INTERVAL BETWEEN TITANIUM FLASHES UNDER A CONSTANT GAS LOAD

Result

A fresh titanium film pumps a gas with speed S₀ and can store the quantity C of it. Its speed falls linearly with the stored quantity q:

S(q) = S₀(1 − q/C).

Under a constant gas load Q the quasi-steady pressure at time t after a flash is

P(t) = Q / [S₀(1 − Qt/C)], for 0 ≤ t < C/Q.

If the pressure may not exceed Pmax, and Q < S₀Pmax, the film must be renewed by

τ = (C/Q)[1 − Q/(S₀Pmax)] = C/Q − C/(S₀Pmax).

Conventions

Gas quantities q and C are given as pressure times volume at the gas temperature T, in Pa m³. N molecules correspond to the quantity NkT, where k is the Boltzmann constant. The load Q is in Pa m³/s and the speed S in m³/s. The time t counts from the latest flash.

Premises

The chamber holds one gas at uniform pressure and constant temperature, with a Maxwell velocity distribution. The film is the only pump and releases none of the gas it has stored. A flash takes no time, releases no gas, and lays down a fresh film with q = 0 and the same S₀ and C.

PROBLEM 1. The speed of a partly filled film

A film of area A consists of equal patches, ν per unit area. Each patch can hold the atoms of one O₂ molecule. A molecule that strikes a free patch is stored with probability s₀; one that strikes a filled patch returns to the gas. Impacts are spread evenly over the patches. Show that

S = S₀(1 − q/C), with S₀ = s₀Av̄/4 and C = νAkT,

where v̄ = √(8kT/(πm)) is the mean speed of molecules of mass m.

Solution

Let n be the number density of the gas and v the velocity component towards the film. Molecules with component v reach unit area at a rate proportional to v, so the impact rate per unit area is

n ∫₀^∞ v √(m/(2πkT)) exp(−mv²/(2kT)) dv = n √(kT/(2πm)) = nv̄/4.

When N molecules are stored, the fraction N/(νA) of the patches is filled. An impact then leads to storage with probability s₀[1 − N/(νA)], and

dN/dt = s₀[1 − N/(νA)] A nv̄/4.

Multiply by kT and insert q = NkT and P = nkT. The filled fraction becomes N/(νA) = q/(νAkT) = q/C, and

dq/dt = (s₀Av̄/4)(1 − q/C) P.

The pumping speed is the quantity removed per unit time divided by the pressure, S = (dq/dt)/P. This is the stated law.

PROBLEM 2. The pressure under a constant load

A constant load Q enters a chamber of volume V. Show that in the quasi-steady state the stored quantity is q = Qt and the pressure is

P(t) = Q / [S₀(1 − Qt/C)].

Solution

The gas in the chamber increases by what enters and decreases by what the film takes up:

V dP/dt = Q − S(q)P, dq/dt = S(q)P.

The quasi-steady state is defined by leaving out the storage term V dP/dt. The first equation then gives S(q)P = Q, so the film takes up gas as fast as it enters. The second equation becomes dq/dt = Q. With q = 0 at t = 0 it integrates to q = Qt.

Inserting this in P = Q/S(q) gives the stated pressure. It starts at P₀ = Q/S₀, rises throughout the interval, and grows without bound as t approaches C/Q, the time at which the load has filled the film.

PROBLEM 3. The renewal time

The pressure may not exceed Pmax, where Pmax > Q/S₀. Show that the quasi-steady pressure reaches this limit at

τ = (C/Q)[1 − Q/(S₀Pmax)].

Show also that doubling the load shortens the interval to less than half, provided that 2Q < S₀Pmax.

Solution

Set P(τ) = Pmax in the result of Problem 2:

S₀(1 − Qτ/C) = Q/Pmax.

Division by S₀ gives 1 − Qτ/C = Q/(S₀Pmax), and solving for τ gives the stated time. Because P(t) rises throughout, the limit is respected before τ and exceeded after it. The bracket in τ is the fraction of the capacity that has been used at renewal.

Multiplying out the bracket gives

τ = C/Q − δ, with δ = C/(S₀Pmax).

The first term is the time in which the load would fill the film. The second is the time given up to respect the pressure limit, and it does not contain Q. For a doubled load

τ(2Q) = C/(2Q) − δ = τ(Q)/2 − δ/2,

which is less than τ(Q)/2. If Q ≥ S₀Pmax, even a fresh film cannot hold the quasi-steady pressure below Pmax, and no positive interval exists.

PROBLEM 4. The gas in the chamber volume

Restore the term V dP/dt. Let the pressure just after a flash be Pᵢ < Pmax, and let Q < S₀Pmax. Show that the pressure stays below Pmax up to and including t = τ, whatever the volume V. Show that the same then holds in every later cycle if the film is renewed at intervals τ.

Solution

Add the two balances of Problem 2. The uptake S(q)P cancels:

V dP/dt + dq/dt = Q.

Integration from the flash to time t gives

q(t) + V[P(t) − Pᵢ] = Qt.

Suppose the pressure first reaches Pmax at a time t*. It arrives there from below, so dP/dt ≥ 0 at t*. The chamber balance then requires S(q)Pmax ≤ Q, or

1 − q(t*)/C ≤ Q/(S₀Pmax).

Hence q(t*) ≥ C[1 − Q/(S₀Pmax)] = Qτ. Inserting this in the integrated balance gives

Qt* = q(t*) + V(Pmax − Pᵢ) ≥ Qτ + V(Pmax − Pᵢ) > Qτ.

Thus t* > τ: the limit is reached later than the quasi-steady formula says, or not at all. Renewal at τ therefore respects the limit with the chamber volume included.

At the moment of renewal the pressure is still below Pmax. The flash resets q to zero and leaves the pressure unchanged, so the next cycle again starts from a pressure below Pmax. The argument repeats from cycle to cycle.

PROBLEM 5. The film area for a required interval

A load of Φ molecules per unit time enters the chamber, so that Q = ΦkT. Show that the film of Problem 1 gives the interval τ if its area is

A = (Φ/ν)(τ + δ), with δ = 4νkT/(s₀v̄Pmax).

Solution

The time in which the load would fill the film is

C/Q = νAkT/(ΦkT) = νA/Φ.

The time given up to the pressure limit is

δ = C/(S₀Pmax) = νAkT/[(s₀Av̄/4)Pmax] = 4νkT/(s₀v̄Pmax).

The area cancels in δ, because capacity and speed are both proportional to it. Problem 3 now reads τ = νA/Φ − δ, and solving for A gives the stated area.

For τ → 0 the area tends to Φδ/ν. That is the area at which a fresh film just holds the pressure at Pmax, since it makes S₀Pmax equal to Q.

PROBLEM 6. Oxygen desorbing from an oxide-coated fixture

An oxide-coated fixture of area 0.05 m² stands in a chamber at 300 K and gives off O₂ at a constant rate. The molecular mass is 32 amu. A titanium film of area 0.1 m² pumps the gas, and the pressure may not exceed 3 × 10⁻⁷ Pa.

The model uses three assumed parameters:

– desorption rate of the fixture: 10¹¹ molecules per cm² and second;
– patch density of the film: ν = 10¹⁵ per cm²;
– storage probability on a free patch: s₀ = 0.2.

Find (a) the interval between flashes, (b) the course of the quasi-steady pressure, (c) the interval with two such fixtures, and (d) the film area that gives one fixture an interval of 3 × 10⁴ s.

Solution

(a) The mean molecular speed is v̄ = 446 m/s. Problem 1 gives

S₀ = s₀Av̄/4 = 2.23 m³/s,
C = νAkT = 0.00414 Pa m³.

The fixture gives off Φ = 5.00 × 10¹³ molecules per second, which is the load

Q = ΦkT = 2.07 × 10⁻⁷ Pa m³/s.

The fresh film holds the quasi-steady pressure at Q/S₀ = 9.30 × 10⁻⁸ Pa. This lies below Pmax, so a positive interval exists. Its two parts are

C/Q = 20000 s,
δ = C/(S₀Pmax) = 6200 s.

The film must therefore be renewed by

τ = C/Q − δ = 1.38 × 10⁴ s.

At that time 69.0 % of its capacity is used. By Problem 4, renewal at this interval keeps the pressure below Pmax for any chamber volume, if the pressure is below Pmax after the first flash.

(b) With Qt/C inserted at three times, the quasi-steady pressure is

t = 0: 9.30 × 10⁻⁸ Pa,
t = τ/2: 1.42 × 10⁻⁷ Pa,
t = τ: 3.00 × 10⁻⁷ Pa.

The second half of the interval brings the larger rise, because equal losses of speed weigh more when less speed is left.

(c) Two fixtures double Q. The fresh film then holds 1.86 × 10⁻⁷ Pa, still below Pmax. The fill time is halved while δ stays the same:

τ(2Q) = C/(2Q) − δ = 3800 s.

This is 0.275 of the interval for one fixture, less than half as Problem 3 requires.

The renewal interval τ lies below the fill time C/Q by the same δ at every load, and it falls towards zero as Q approaches S₀Pmax, where the fill time is still 6200 s. Both times are plotted against the O₂ load Q for a film of 0.1 m² at 300 K, with Pmax = 3 × 10⁻⁷ Pa, ν = 10¹⁵ per cm² and s₀ = 0.2 held fixed. The vertical lines mark the loads of one and two fixtures.

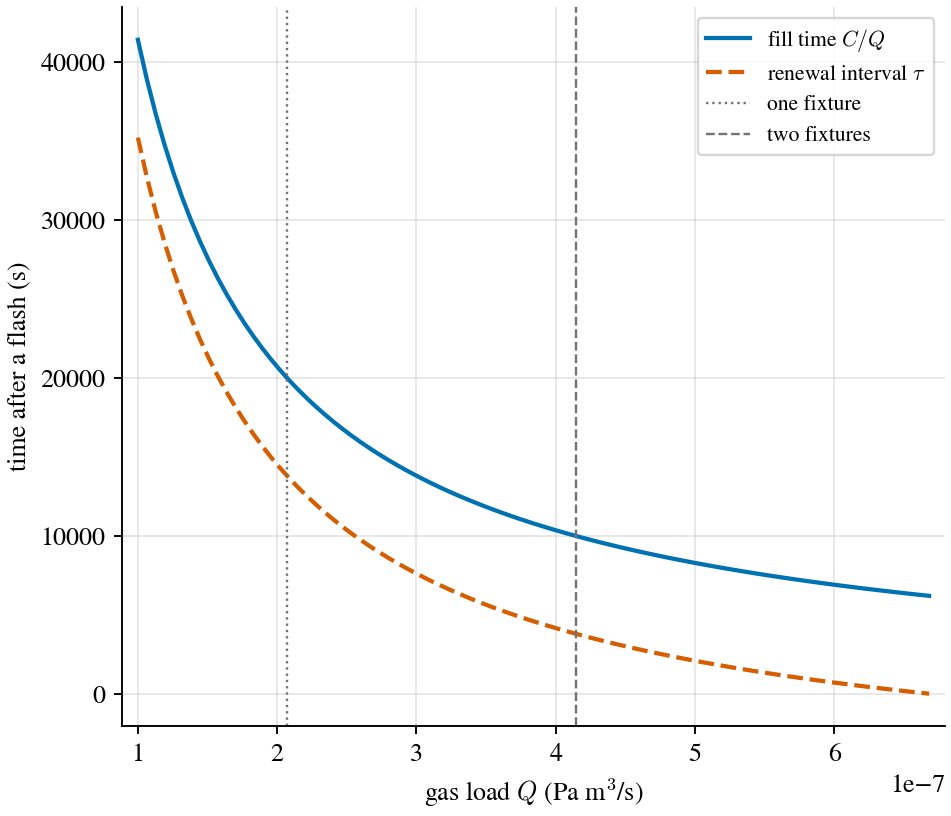

(d) Problem 5 gives, for one fixture and an interval of 3 × 10⁴ s,

A = (Φ/ν)(τ + δ) = 0.181 m².

These values belong to the model film and fixture defined by the assumed parameters. The general interval is

τ = (C/Q)[1 − Q/(S₀Pmax)].